# Meniscus height and radius evolution in Czochralski growth

A crystal pulled from its melt carries a raised ring of liquid, the meniscus, below its rim. This page derives the height of that ring from the balance of capillarity and gravity, and then the rate at which the crystal radius changes.

## 1. Premises and conventions

**Geometry.** The crystal, its rim and the melt surface share a vertical axis. The distance from the axis is $r$, and $z$ is the height above the flat melt level far from the crystal. The rim, where solid, melt and gas meet, lies at $r=R$ and $z=h$. We call $R$ the crystal radius and $h$ the meniscus height.

**Melt surface.** The melt is in hydrostatic equilibrium, with uniform density $\rho_l$ and surface tension $\gamma$. The gas pressure is uniform. For the meniscus shape the bath extends to infinity, and the surface falls steadily from the rim to $z=0$.

**Meniscus angle.** At the rim, the tangent to the melt surface, followed downward, leans outward from the vertical by $\alpha$, with $0<\alpha<\pi/2$.

**Growth angle.** At the rim, the newly formed side surface of the crystal, continued downward, makes a constant angle $\alpha_0$ with the melt surface. The melt surface leans further outward.

**Capillary length.** We use the convention

$$a=\sqrt{\frac{2\gamma}{\rho_l g}} ,$$

which includes the factor 2 under the root.

**Speeds.** The growth rate $v_g$ is the length of crystal added at the rim per unit time, measured along the axis. The pull rate $v_p$ is the upward speed of the crystal in the laboratory. Section 6 connects the two.

## 2. The equation of the meniscus

At a point of the surface at height $z$, the liquid pressure lies below the gas pressure by $\rho_l g z$. For a surface $z(r)$ with liquid beneath it, the Young–Laplace law reads

$$p_l-p_g=-\frac{\gamma}{r}\frac{d}{dr}\left(\frac{r z'}{\sqrt{1+z'^2}}\right),\qquad z'=\frac{dz}{dr}.$$

The sign can be checked on a spherical dome of radius $S$, $z=\sqrt{S^2-r^2}$. The right side is then $+2\gamma/S$, so the pressure is higher inside the dome.

Inserting $p_l-p_g=-\rho_l g z$ and the definition of $a$ gives

$$\frac1r\frac{d}{dr}\left(\frac{r z'}{\sqrt{1+z'^2}}\right)=\frac{2z}{a^2}.$$

Let $\phi$ be the angle by which the surface falls below the horizontal, so that $z'=-\tan\phi$. Then $\sin\phi=-z'/\sqrt{1+z'^2}$, and

$$-\frac1r\frac{d(r\sin\phi)}{dr}=\frac{2z}{a^2}. \tag{1}$$

The boundary values are $\phi=\pi/2-\alpha$ at the rim and $\phi\to0$ far away.

Since $z$ falls steadily with $r$, it can replace $r$ as the independent variable. The chain rule gives

$$\cos\phi\,\frac{d\phi}{dr}=\cos\phi\,\frac{d\phi}{dz}\,(-\tan\phi)=-\sin\phi\,\frac{d\phi}{dz}.$$

Expanding the derivative in (1) and using this relation,

$$\sin\phi\,\frac{d\phi}{dz}-\frac{\sin\phi}{r}=\frac{2z}{a^2}.$$

Now integrate from $z=0$, where $\phi=0$, to $z=h$, where $\cos\phi=\sin\alpha$:

$$\frac{h^2}{a^2}=1-\sin\alpha-I,\qquad I=\int_0^h\frac{\sin\phi}{r}\,dz. \tag{2}$$

The term $I$ comes from the curvature of the meniscus around the axis. It depends on the profile, which is still unknown.

## 3. Bounds and the wide-crystal limit

The integrand of $I$ is positive, so $I>0$. For an upper bound, equation (1) shows that $r\sin\phi$ decreases outward, because $z>0$. Its value at the rim is $R\cos\alpha$. Since also $r\ge R$,

$$\frac{\sin\phi}{r}=\frac{r\sin\phi}{r^2}\le\frac{R\cos\alpha}{R^2}=\frac{\cos\alpha}{R}.$$

Hence

$$0<I<\frac{h\cos\alpha}{R}. \tag{3}$$

The lower bound on $I$ and equation (2) give $h<h_\infty$, with

$$h_\infty=a\sqrt{1-\sin\alpha}. \tag{4}$$

The upper bound gives $h^2+(a^2\cos\alpha/R)\,h>a^2(1-\sin\alpha)$. The height must therefore exceed the positive root of the corresponding quadratic equation:

$$h>h_{\rm low}=a\left[\sqrt{1-\sin\alpha+\left(\frac{a\cos\alpha}{2R}\right)^2}-\frac{a\cos\alpha}{2R}\right]. \tag{5}$$

As $R/a\to\infty$ at fixed $\alpha$, $h_{\rm low}$ tends to $h_\infty$. The height is squeezed between them, which proves that (4) is the meniscus height in the limit $R\gg a$.

## 4. The Tsivinskii height

For finite $R$ we need an estimate of $I$. Its integrand is zero at $z=0$ and $\cos\alpha/R$ at $z=h$. Replacing it by a straight line in $z$ between these end values gives

$$I\approx\frac{h\cos\alpha}{2R}.$$

This is the closure assumption, and it lies midway between the bounds in (3). Equation (2) becomes

$$h^2+\frac{a^2\cos\alpha}{2R}\,h-a^2(1-\sin\alpha)=0. \tag{6}$$

The product of the roots is negative, so one root is positive. It is the Tsivinskii height:

$$\boxed{\,h_T=a\left[\sqrt{1-\sin\alpha+\left(\frac{a\cos\alpha}{4R}\right)^2}-\frac{a\cos\alpha}{4R}\right]\,} \tag{7}$$

The positive root of such a quadratic falls as its linear coefficient rises. Therefore $h_{\rm low}<h_T<h_\infty$, and $h_T$ lies in the same interval as the solution of the full meniscus equation.

### Comparison to first order in $a/R$

The straight line can be tested against the meniscus equation for large $R$. By (2), applied up to a general height $z$, and by (3), $\cos\phi$ tends to $1-z^2/a^2$. With $u=z/a$ this means

$$\sin\phi\to\sqrt{1-(1-u^2)^2}=u\sqrt{2-u^2}.$$

At a fixed height $z>0$ the horizontal distance from the rim stays bounded. Indeed $\cos\phi\le1-z^2/a^2$ keeps $\phi$ away from zero, and so keeps $\cot\phi$ bounded between $z$ and $h$. Thus $R/r\to1$ at each such height. Since $R\sin\phi/r\le\cos\alpha$, dominated convergence allows the limit to be taken under the integral:

$$\frac{R\,I}{a}\to K=\int_0^{\sqrt{1-\sin\alpha}}u\sqrt{2-u^2}\,du=\frac{2\sqrt2-(1+\sin\alpha)^{3/2}}{3}.$$

The closure puts in place of $K$ the area of the triangle under the chord,

$$K_T=\tfrac12\cos\alpha\sqrt{1-\sin\alpha}.$$

The function $u\sqrt{2-u^2}$ has second derivative $-2u(3-u^2)/(2-u^2)^{3/2}$, which is negative for $0<u\le1$. The curve lies above its chord, so $K>K_T$.

Expanding the square root in (2) yields

$$h=h_\infty-\frac{a^2}{R}\,\frac{K}{2\sqrt{1-\sin\alpha}}+o\!\left(\frac1R\right),\qquad h_T=h_\infty-\frac{a^2}{R}\,\frac{\cos\alpha}{4}+o\!\left(\frac1R\right).$$

The closure thus has the right sign and the right power of $R$. It captures the fraction $K_T/K$ of the first-order lowering, so for sufficiently large $R$ it places the rim slightly too high.

## 5. From meniscus angle to radius change

Let the side surface formed at the rim lean outward from the vertical by $\beta$, followed downward. The melt surface leans outward by $\alpha$, and the growth-angle premise fixes the difference:

$$\alpha-\beta=\alpha_0\quad\Rightarrow\quad\beta=\alpha-\alpha_0.$$

In a frame fixed to the crystal, a length $dL=v_g\,dt$ is added at the bottom in time $dt$. The rim moves down by $dL$ and outward by $dR=\tan\beta\,dL$. Therefore

$$\boxed{\,\frac{dR}{dt}=v_g\tan(\alpha-\alpha_0)\,} \tag{8}$$

The crystal widens for $\alpha>\alpha_0$, narrows for $\alpha<\alpha_0$, and grows as a cylinder for $\alpha=\alpha_0$. The height needed for a cylinder follows from (7) with $\alpha=\alpha_0$.

### The angle as a function of height

To use (8) at a given height, solve (6) for $\alpha$. With $q=h/(2R)$ it reads

$$\sin\alpha+q\cos\alpha=1-\frac{h^2}{a^2}.$$

The left side equals $\sqrt{1+q^2}\,\sin(\alpha+\arctan q)$. To choose the branch of the arcsine, note that (6) implies $q\cos\alpha<1-\sin\alpha$. Hence

$$q<\frac{1-\sin\alpha}{\cos\alpha}=\frac{\cos\alpha}{1+\sin\alpha},\qquad D\equiv\cos\alpha-q\sin\alpha>0.$$

Since $D=\sqrt{1+q^2}\cos(\alpha+\arctan q)$, the sum $\alpha+\arctan q$ is below $\pi/2$, and

$$\alpha(h,R)=\arcsin\!\left(\frac{1-h^2/a^2}{\sqrt{1+q^2}}\right)-\arctan q. \tag{9}$$

The condition $h^2/a^2+q<1$ ensures $\alpha>0$. Equations (8) and (9) form a closed law for $R(t)$ once $h(t)$ and $v_g(t)$ are given.

## 6. Growth rate and pull rate

Let the melt level sink at speed $v_m$ in the laboratory. The rim then rises at $dh/dt-v_m$, while the crystal rises at $v_p$. The crystal lengthens at the difference:

$$v_g=v_p+v_m-\frac{dh}{dt}. \tag{10}$$

For steady cylindrical growth, $R$, $h$ and the shape of the growth interface are constant. The volume of liquid raised above the melt level is then constant too. Take a crucible with vertical walls of inner radius $R_c$, no melt feed and no evaporation. With solid density $\rho_s$, mass conservation gives

$$\rho_l\pi R_c^2v_m=\rho_s\pi R^2v_g.$$

Inserting $v_m$ into (10) with $dh/dt=0$,

$$v_g=\frac{v_p}{1-\rho_sR^2/(\rho_lR_c^2)},\qquad \rho_sR^2<\rho_lR_c^2. \tag{11}$$

In this steady state the crystal lengthens faster than it is pulled.

## 7. Small departures from a cylinder

Let $R_0$ and $h_0=h_T(\alpha_0,R_0)$ describe a cylinder. Differentiating (6), divided by $a^2$, at this point gives

$$\frac{\partial\alpha}{\partial h}=-\frac{1}{D}\left(\frac{2h_0}{a^2}+\frac{\cos\alpha_0}{2R_0}\right),\qquad \frac{\partial\alpha}{\partial R}=\frac{h_0\cos\alpha_0}{2R_0^2D}. \tag{12}$$

Since $\tan(\alpha-\alpha_0)$ vanishes for the cylinder, a small change of $v_g$ has no first-order effect on $dR/dt$. Per unit length grown,

$$\frac{d\,\delta R}{dL}=\frac{\partial\alpha}{\partial R}\,\delta R+\frac{\partial\alpha}{\partial h}\,\delta h. \tag{13}$$

The second coefficient is negative: raising the meniscus narrows the crystal. The first is positive. With $h$ held at $h_0$, a small radius error therefore grows as $e^{L/\ell}$, where

$$\ell=\frac{2R_0^2D}{h_0\cos\alpha_0}.$$

Holding the height fixed does not stabilise the radius in this closure. A control rule $\delta h=k\,\delta R$ makes the error decay if the total coefficient in (13) is negative, which requires

$$k>k^*=\frac{a^2h_0\cos\alpha_0}{R_0\,(4h_0R_0+a^2\cos\alpha_0)}. \tag{14}$$

The threshold $k^*$ is the slope $dh_T/dR$ at constant $\alpha_0$. The controller must raise the meniscus with radius more steeply than the cylinder condition does.

## 8. Numerical illustration: a model sapphire boule

The following parameters are assumed for a model of a sapphire boule and its melt. The results belong to this model.

| Assumed parameter | Value |
|---|---|
| growth angle $\alpha_0$ | 17° |
| surface tension $\gamma$ | 0.6 N/m |
| melt density $\rho_l$ | 3000 kg/m³ |
| solid density $\rho_s$ | 3700 kg/m³ |
| crystal radius $R_0$ | 50 mm |
| crucible radius $R_c$ | 100 mm |
| pull rate $v_p$ | 0.4 μm/s |

**Cylinder height.** With $g$ = 9.81 m/s², the capillary length is $a$ = 6.39 mm. The wide-crystal formula (4) gives $h_\infty$ = 5.37 mm, and the Tsivinskii formula (7) gives $h_0$ = 5.18 mm. The lower bound (5) is 5.00 mm, so the full meniscus equation places the height between 5.00 mm and 5.37 mm. At this angle the closure captures the fraction $K_T/K$ = 0.888 of the first-order lowering.

The Tsivinskii height and the lower bound both rise towards the wide-crystal limit as the crystal radius grows, and the interval that contains the solution of the full meniscus equation narrows. The heights are plotted against $R$ for $\alpha=\alpha_0$ = 17° and $a$ = 6.39 mm, with the boule radius $R_0$ = 50 mm marked.

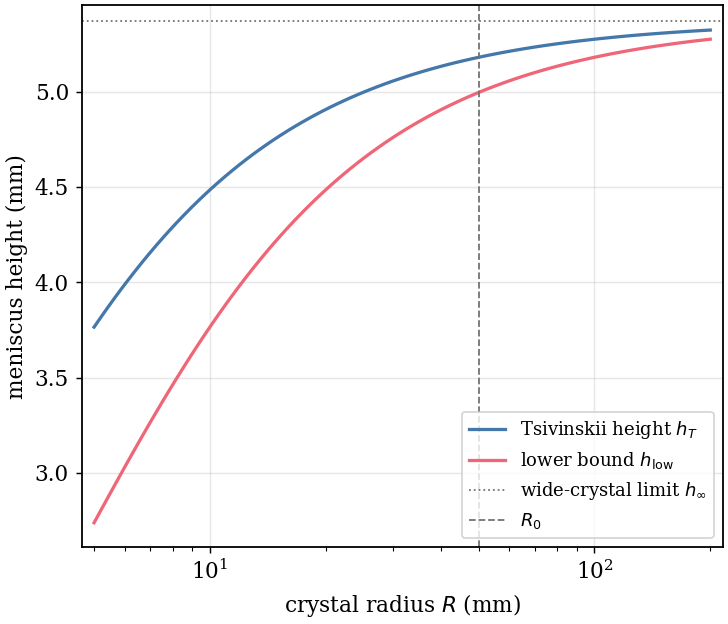

**Growth rate.** Equation (11) gives $v_g$ = 0.578 μm/s for steady cylindrical growth.

**Raised meniscus.** Suppose the meniscus is now held 0.2 mm above $h_0$, with the puller adjusted to keep this value of $v_g$. At the moment when the radius is still $R_0$, equation (9) gives $\alpha$ = 13.8°, which is below the growth angle. The side slope is $\tan(\alpha-\alpha_0)$ = −0.0566, and equation (8) yields

$dR/dt$ = −32.7 nm/s.

The boule narrows, as the sign of (13) requires.

**Radius control.** At fixed height $h_0$, a small radius error grows by a factor $e$ over a grown length $\ell$ = 950 mm. Decay of the error requires a control slope above $k^*$ = 0.00376, which means raising the meniscus by more than 3.76 μm for each millimetre of excess radius.